# Thickness threshold for vertical spinodal layering: solution key

## Problem

A Hf silicate film of thickness $h$ occupies $0<z<h$ and has uniform mole fraction $c_0$ of HfO$_2$. Its free energy is

$$F=\int\left[f(c)+\kappa|\nabla c|^2\right]dV,\qquad \kappa>0 .$$

The gradient term carries no factor $1/2$. Both surfaces are neutral (their energy does not depend on $c$) and pass no flux. The film is laterally unbounded unless stated otherwise, the mobility $M>0$ is constant, and elastic energy is left out. Write $g=-f''(c_0)$, so that $g>0$ inside the spinodal. "Growth" means growth of an infinitesimal composition wave.

Find the thickness above which purely vertical waves grow, establish its scaling and limits, and evaluate it for a film of 10 nm near the spinodal boundary.

## (a) Threshold [4 marks]

The chemical potential per unit volume is $\mu=f'(c)-2\kappa\nabla^2c$, and conservation of composition gives $\partial_t c=M\nabla^2\mu$. For $c=c_0+\varphi$ with small $\varphi$,

$$\partial_t\varphi=M\nabla^2\left(-g\varphi-2\kappa\nabla^2\varphi\right).$$

Varying $F$ at a neutral surface gives $\partial_z\varphi=0$. Zero flux, $\partial_z\mu=0$, then gives $\partial_z^3\varphi=0$. The modes that meet both conditions are

$$\varphi\propto\cos\frac{n\pi z}{h}\,e^{i\mathbf q\cdot\mathbf r},\qquad n=0,1,2,\dots,$$

where $\mathbf r$ and $\mathbf q$ lie in the film plane. Their growth rate is

$$R=Mk^2\left(g-2\kappa k^2\right),\qquad k^2=q^2+\left(\frac{n\pi}{h}\right)^2 .$$

A mode with $k>0$ grows if and only if $k<k_c=\sqrt{g/(2\kappa)}$. A purely vertical wave has $q=0$ and $n\ge1$, because $n=0$ would change the total composition. Its smallest wavenumber is $\pi/h$, so vertical growth requires

$$\boxed{h>h_*=\pi\sqrt{\frac{2\kappa}{g}}=\frac{\lambda_c}{2}},\qquad \lambda_c=\frac{2\pi}{k_c}.$$

**Energy check.** For $\varphi=a\cos(n\pi z/h)$ the second-order energy change per unit area is

$$\frac{a^2h}{4}\left[2\kappa\left(\frac{n\pi}{h}\right)^2-g\right],$$

which for $n=1$ turns negative at the same $h_*$.

**Lateral waves.** If $h<h_*$, every mode with $n\ge1$ has $k>k_c$ and decays. Modes with $n=0$ and $0<q<k_c$ still grow, whatever the thickness. A thinner film can therefore decompose laterally, with a composition that is uniform through its depth. If the film is a strip of width $L$ with neutral, no-flux edges, the same argument applied across the strip requires $L>h_*$ for waves across it.

## (b) Dimensional analysis [2 marks]

In terms of energy $E$, length $\ell$ and time $t$, the dimensions are

$$[\kappa]=E\ell^{-1},\quad [g]=E\ell^{-3},\quad [M]=\ell^5E^{-1}t^{-1}.$$

The five quantities $h,\kappa,g,M,R$ thus form two independent groups, $h\sqrt{g/\kappa}$ and $R\kappa/(Mg^2)$. The condition $R=0$ fixes the first group, so $h_*\propto\sqrt{\kappa/g}$. Part (a) supplies the factor $\pi\sqrt2$. Mobility sets the rate but does not enter the threshold.

Maximising $R$ over $k^2$ gives $k^2=k_c^2/2$ and $R_m=Mg^2/(8\kappa)$. With $x=h/h_*$, the purely vertical modes obey

$$\frac{R_n}{R_m}=4s(1-s),\qquad s=\frac{n^2}{x^2}.$$

## (c) Thickness regimes [5 marks]

**Thin film, $x\ll1$.** The gradient energy controls the decay of the first mode:

$$R_1=-\frac{2\pi^4M\kappa}{h^4}\left(1-x^2\right).$$

**Close to threshold, $x=1+\delta$.** Expanding $s=1-2\delta+3\delta^2+\dots$ gives

$$\frac{R_1}{R_m}=8\delta\left(1-\frac72\delta\right)+O(\delta^3).$$

The rate changes sign linearly in $\delta$.

**Thick film, $x\gg1$.** The first mode becomes slow:

$$R_1=\frac{\pi^2Mg}{h^2}\left(1-\frac1{x^2}\right).$$

Higher modes take over. Let $n=x/\sqrt2+\epsilon$ be the integer nearest $x/\sqrt2$, with $|\epsilon|\le1/2$. Then

$$\frac{R_n}{R_m}=1-\frac{8\epsilon^2}{x^2}+O(x^{-3}),$$

so the fastest vertical mode falls short of $R_m$ by a fraction of at most $2/x^2$ at this order.

**Crossovers.** Mode $n$ starts to grow at $x=n$ and reaches $R_m$ at $x=\sqrt2\,n$. Modes $n$ and $n+1$ grow equally fast when their values of $s$ add to 1, that is, at

$$x=\sqrt{n^2+(n+1)^2}.$$

The first mode is therefore the fastest vertical one for $1<x<\sqrt5$. The lateral mode with $n=0$ and $q=k_c/\sqrt2$ has rate $R_m$ at every thickness, so no vertical mode outruns it.

## (d) Gradient coefficient and driving force [2 marks]

At fixed $h$ and $g$, define $\kappa_*=gh^2/(2\pi^2)$. Then

$$R_1=\frac{\pi^2Mg}{h^2}\left(1-\frac{\kappa}{\kappa_*}\right).$$

For $\kappa\ll\kappa_*$ the driving force dominates and the relative correction is $-\kappa/\kappa_*$. For $\kappa\gg\kappa_*$ the rate is $-(2\pi^4M\kappa/h^4)(1-\kappa_*/\kappa)$. The crossover $\kappa=\kappa_*$ is the condition $h=h_*$.

At fixed $h$ and $\kappa$, define $g_h=2\pi^2\kappa/h^2$. Then

$$R_1=-\frac{2\pi^4M\kappa}{h^4}\left(1-\frac{g}{g_h}\right).$$

Weak driving, $g\ll g_h$, leaves gradient-controlled decay. Strong driving, $g\gg g_h$, gives $R_1=(\pi^2Mg/h^2)(1-g_h/g)$. The crossover is $g=g_h$.

## (e) Composition and temperature [4 marks]

To connect $g$ with the film's state, take a regular-solution model with mixing energy $w$ and volume $v$ per formula unit:

$$f=\frac1v\left\{k_BT\left[c\ln c+(1-c)\ln(1-c)\right]+w\,c(1-c)\right\}.$$

Let $w$, $v$ and $\kappa$ be independent of $T$ and $c$. Differentiating twice gives

$$g=\frac{2w}{v}\left(1-\frac{T}{T_s}\right),\qquad T_s(c_0)=\frac{2w\,c_0(1-c_0)}{k_B},$$

and therefore, for $T<T_s$,

$$h_*=\frac{h_0}{\sqrt{1-T/T_s}},\qquad h_0=\pi\sqrt{\frac{\kappa v}{w}}.$$

**Temperature limits.** For $T\ll T_s$, $h_*=h_0[1+T/(2T_s)+\dots]$. As $T\to T_s$, $h_*$ diverges as $(1-T/T_s)^{-1/2}$. Setting $h_*=h$ for a film with $h>h_0$ gives the temperature below which vertical waves grow:

$$T_h=T_s\left(1-\frac{h_0^2}{h^2}\right).$$

**Near the spinodal composition.** Let $c_s<1/2$ be the HfO$_2$-poor spinodal composition at $T$, and let $\Delta=c_0-c_s>0$. With

$$A=\frac{k_BT}{v}\left[\frac1{c_s^2}-\frac1{(1-c_s)^2}\right],\qquad B=\frac{2k_BT}{v}\left[\frac1{c_s^3}+\frac1{(1-c_s)^3}\right],$$

the expansion $g=A\Delta-B\Delta^2/2+\dots$ yields

$$h_*=\pi\sqrt{\frac{2\kappa}{A\Delta}}\left[1+\frac{B\Delta}{4A}+O(\Delta^2)\right].$$

Inverting $g=g_h$ gives the composition margin needed for vertical waves to grow in a film of thickness $h$:

$$\Delta_h=\frac{g_h}{A}+\frac{Bg_h^2}{2A^3}+O(g_h^3).$$

At leading order this margin scales as $h^{-2}$.

**Near the centre.** Let $T_c=w/(2k_B)$ and $u=c_0-1/2$. For $T<T_c$,

$$h_*=h_{\min}\left[1+\frac{2T}{T_c-T}u^2+O(u^4)\right],\qquad h_{\min}=\frac{h_0}{\sqrt{1-T/T_c}}.$$

The leading near-spinodal law meets the plateau $h_{\min}$ at $\Delta_\times=g_{\max}/A$, where $g_{\max}=(2w-4k_BT)/v$. This intersection marks the crossover in composition.

## (f) Numbers for the film [3 marks]

Take $T=$ 1300 K and the assumed model parameters $w=$ 0.3 eV, $v=$ 0.035 nm³ and $\kappa=$ 0.8 eV/nm. All results below belong to this model.

The scales are $h_0=$ 0.960 nm and $h_{\min}=$ 1.91 nm. The spinodal lies at $c_s=$ 0.2484. For $h=$ 10 nm, vertical growth begins at $c_0=$ 0.2519, a margin $\Delta_h=$ 0.00347. The two-term formula gives 0.00347. The composition crossover is at $\Delta_\times=$ 0.0939.

$\Delta=c_0-c_s$ is varied in the plot of $h_*$, with $T=$ 1300 K and the assumed $w$, $v$ and $\kappa$ held fixed. The full expression follows the leading $\Delta^{-1/2}$ law near the spinodal and bends away from it towards the plateau $h_{\min}$; the law itself meets the plateau at $\Delta_\times$. Vertical waves grow in the film of 10 nm where the full curve lies below the line for $h$.

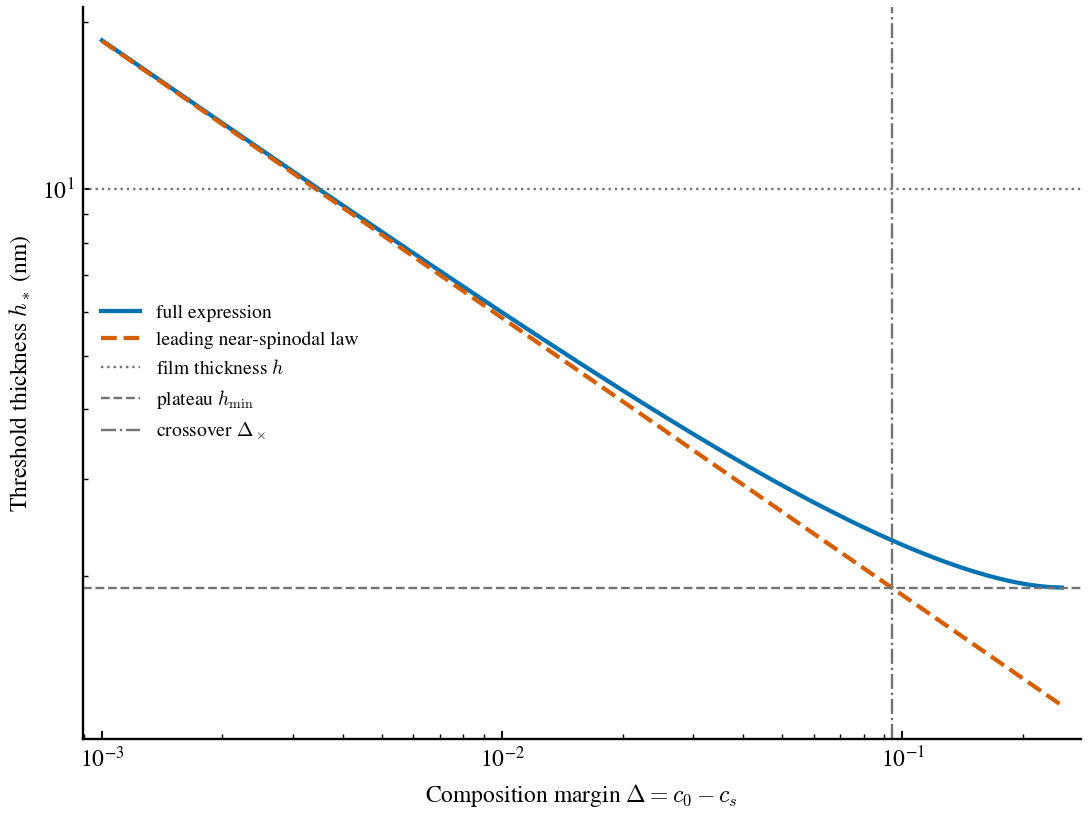

Two compositions on either side of the film's threshold give:

| Quantity | Film 1 | Film 2 |
|---|---|---|
| $c_0$ | 0.25 | 0.26 |
| $g$ (eV/nm³) | 0.0723 | 0.507 |
| $h_*$ (nm) | 14.8 | 5.58 |
| $x=h/h_*$ | 0.677 | 1.79 |
| $R_1/R_m$ | −10.3 | 0.858 |
| Fastest lateral wavelength $2\sqrt2\,h_*$ (nm) | 41.8 | 15.8 |

**Film 1** has $h<h_*$. Vertical waves decay, while lateral waves longer than $2h_*=$ 29.6 nm grow. Its crossover coefficient is $\kappa_*=$ 0.366 eV/nm, below the assumed $\kappa$. Its bulk spinodal temperature is $T_s=$ 1305.5 K, but growth of vertical waves requires $T<T_h=$ 1293.5 K.

**Film 2** has $1<x<2$, so one purely vertical mode grows: $n=1$, a single half-wave with one surface enriched in HfO$_2$ and the other depleted. For this film the leading near-spinodal law gives $h_*=$ 5.43 nm, and its first correction brings this to 5.58 nm, against 5.58 nm from the full expression.

**Final answer.** Purely vertical waves grow only for $h>\pi\sqrt{2\kappa/|f''(c_0)|}$ with $f''(c_0)<0$. At 10 nm, only laterally varying waves grow in the model film with $c_0=$ 0.25, whereas a purely vertical wave also grows in the one with $c_0=$ 0.26.